# Molybdenum trioxide loss through an outlet channel

## Problem

Oxygen flows over solid MoO₃ and leaves through a straight, isothermal channel. The vapour is treated as Mo₃O₉ alone. Find

1. the molar rate at which Mo₃O₉ leaves, and the mass lost by the solid in the stated time;
2. the vapour pressure that would be inferred if diffusion along the channel were ignored;
3. the oxygen flow at which diffusion raises the rate by a fraction $\delta$ = 0.01 above pure carrier transport.

| Quantity | Value |
|---|---|
| Temperature of source and channel, $T$ | 950 K |
| Total pressure, $P$ | 100 kPa |
| Oxygen flow at reference conditions, $Q_0$ | 0.01 cm³/s |
| Reference temperature, $T_0$ | 273.15 K |
| Reference pressure, $P_0$ | 101.325 kPa |
| Channel length, $L$ | 2 cm |
| Channel diameter, $d$ | 4 mm |
| Duration, $t$ | 36000 s |
| Molar mass of Mo | 95.95 g/mol |
| Molar mass of O | 15.999 g/mol |
| Equilibrium pressure of Mo₃O₉ at $T$, $p_\mathrm{eq}$ (assumed) | 10 Pa |
| Diffusion coefficient of Mo₃O₉ in O₂ at $T$ and $P$, $D$ (assumed) | 0.4 cm²/s |

The numerical results belong to this model, because they rest on the two assumed parameters.

**Premises.** The gases are ideal and the state is steady. Velocity and concentration are uniform over each cross-section. Vapour leaves the source through the outlet alone, and none is deposited on the channel wall. The gas is saturated at the inlet, $x=0$, and the vapour is removed completely at the end, $x=L$. The vapour is dilute, so its contribution to the volume flow is neglected. Here its largest mole fraction is $p_\mathrm{eq}/P$ = 1.00 × 10⁻⁴.

## Solution

### Equilibrium at the inlet

The vaporisation reaction is

$$3\,\mathrm{MoO_3(s)} \rightleftharpoons \mathrm{Mo_3O_9(g)}.$$

With the solid at unit activity, the equilibrium constant is $K=p_\mathrm{eq}/p^\circ$, where $p^\circ$ is the standard pressure. No O₂ appears in the reaction, so the oxygen pressure does not enter $K$. The inlet concentration is

$$c_\mathrm{eq}=\frac{p_\mathrm{eq}}{RT}.$$

### Rate with flow and diffusion

Let $Q$ be the volume flow at channel conditions and $A$ the cross-sectional area. The molar rate $\dot n$, positive towards the outlet, is the sum of carrier transport and diffusion:

$$\dot n = Qc-DA\frac{dc}{dx}.$$

In the steady state $\dot n$ is the same at every $x$. Separating the variables and integrating from $c=c_\mathrm{eq}$ at the inlet to $c=0$ at the end gives

$$L=\int_0^{c_\mathrm{eq}}\frac{DA\,dc}{\dot n-Qc}
=\frac{DA}{Q}\ln\frac{\dot n}{\dot n-Qc_\mathrm{eq}}.$$

Define the dimensionless number $z=QL/(DA)$. Then $e^{-z}=1-Qc_\mathrm{eq}/\dot n$, and

$$\boxed{\dot n=\frac{p_\mathrm{eq}}{RT}\,\frac{Q}{1-e^{-QL/(DA)}}}$$

For $Q\to0$, the denominator tends to $z$ and the rate to $DAp_\mathrm{eq}/(RTL)$, which is pure diffusion. For $Q\to\infty$, the ratio of $\dot n$ to $Qp_\mathrm{eq}/(RT)$ tends to 1, which is pure carrier transport.

### 1. Rate and mass loss

The molar flow of oxygen is conserved, so the ideal-gas law converts the reference flow to channel conditions:

$$Q=Q_0\,\frac{T}{T_0}\,\frac{P_0}{P}.$$

- $Q$ = (0.01 cm³/s) × (950 K / 273.15 K) × (101.325 kPa / 100 kPa) = 0.0352 cm³/s.
- $A=\pi d^2/4$ = π(4 mm)²/4 = 0.126 cm².
- $z$ = (0.0352 cm³/s)(2 cm) / [(0.4 cm²/s)(0.126 cm²)] = 1.40.
- $c_\mathrm{eq}$ = (10 Pa) / [(8.314 J/(mol K))(950 K)] = 0.00127 mol/m³ = 1.27 × 10⁻⁹ mol/cm³.

The rate is therefore

$\dot n$ = (1.27 × 10⁻⁹ mol/cm³)(0.0352 cm³/s) / (1 − e^(−1.40)) = **5.92 × 10⁻¹¹ mol/s** of Mo₃O₉.

One mole of Mo₃O₉ carries away three moles of MoO₃. Its molar mass is $M=3(M_\mathrm{Mo}+3M_\mathrm{O})$ = 431.8 g/mol, and the mass loss is

$\Delta m=\dot nMt$ = (5.92 × 10⁻¹¹ mol/s)(431.8 g/mol)(36000 s) = 9.20 × 10⁻⁴ g = **0.920 mg**.

### 2. Pressure inferred without diffusion

Ignoring diffusion means setting $\dot n=Qp_\mathrm{app}/(RT)$. Comparison with the boxed formula gives

$$p_\mathrm{app}=\frac{\dot nRT}{Q}=\frac{p_\mathrm{eq}}{1-e^{-z}}.$$

Thus $p_\mathrm{app}$ = (10 Pa) / (1 − e^(−1.40)) = **13.3 Pa**. The inferred pressure is too high by 32.6 %.

### 3. Flow for a chosen diffusion excess

The fractional excess over carrier transport is

$$\frac{\dot n}{Qc_\mathrm{eq}}-1=\frac{1}{e^z-1}.$$

Setting it equal to $\delta$ gives $z_\delta=\ln(1+1/\delta)$, hence

$$Q_\delta=\frac{DA}{L}\ln\left(1+\frac1\delta\right).$$

- $z_\delta$ = ln(1 + 1/0.01) = 4.62.
- $Q_\delta$ = [(0.4 cm²/s)(0.126 cm²) / (2 cm)] × 4.62 = 0.116 cm³/s at channel conditions.
- At reference conditions this is $Q_\delta(T_0/T)(P/P_0)$ = **0.0329 cm³/s**.

The excess $1/(e^z-1)$ decreases as $z$ grows, so every larger flow keeps it below $\delta$, provided that the gas remains saturated at the inlet.

The full rate levels off at the pure-diffusion value for small oxygen flows and merges with the carrier-transport line for large ones. The curves show $\dot n$ against the flow at reference conditions for $T$ = 950 K, $P$ = 100 kPa, $p_\mathrm{eq}$ = 10 Pa, $D$ = 0.4 cm²/s and a channel 2 cm long and 4 mm wide. The vertical line marks $Q_\delta$, converted to reference conditions, where the full rate is still a fraction $\delta$ = 0.01 above carrier transport.

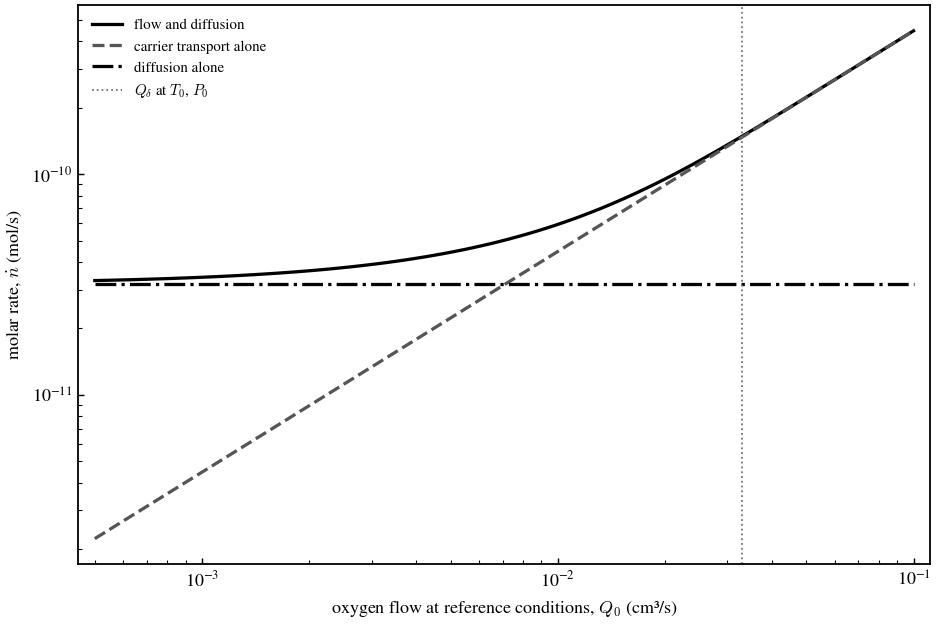

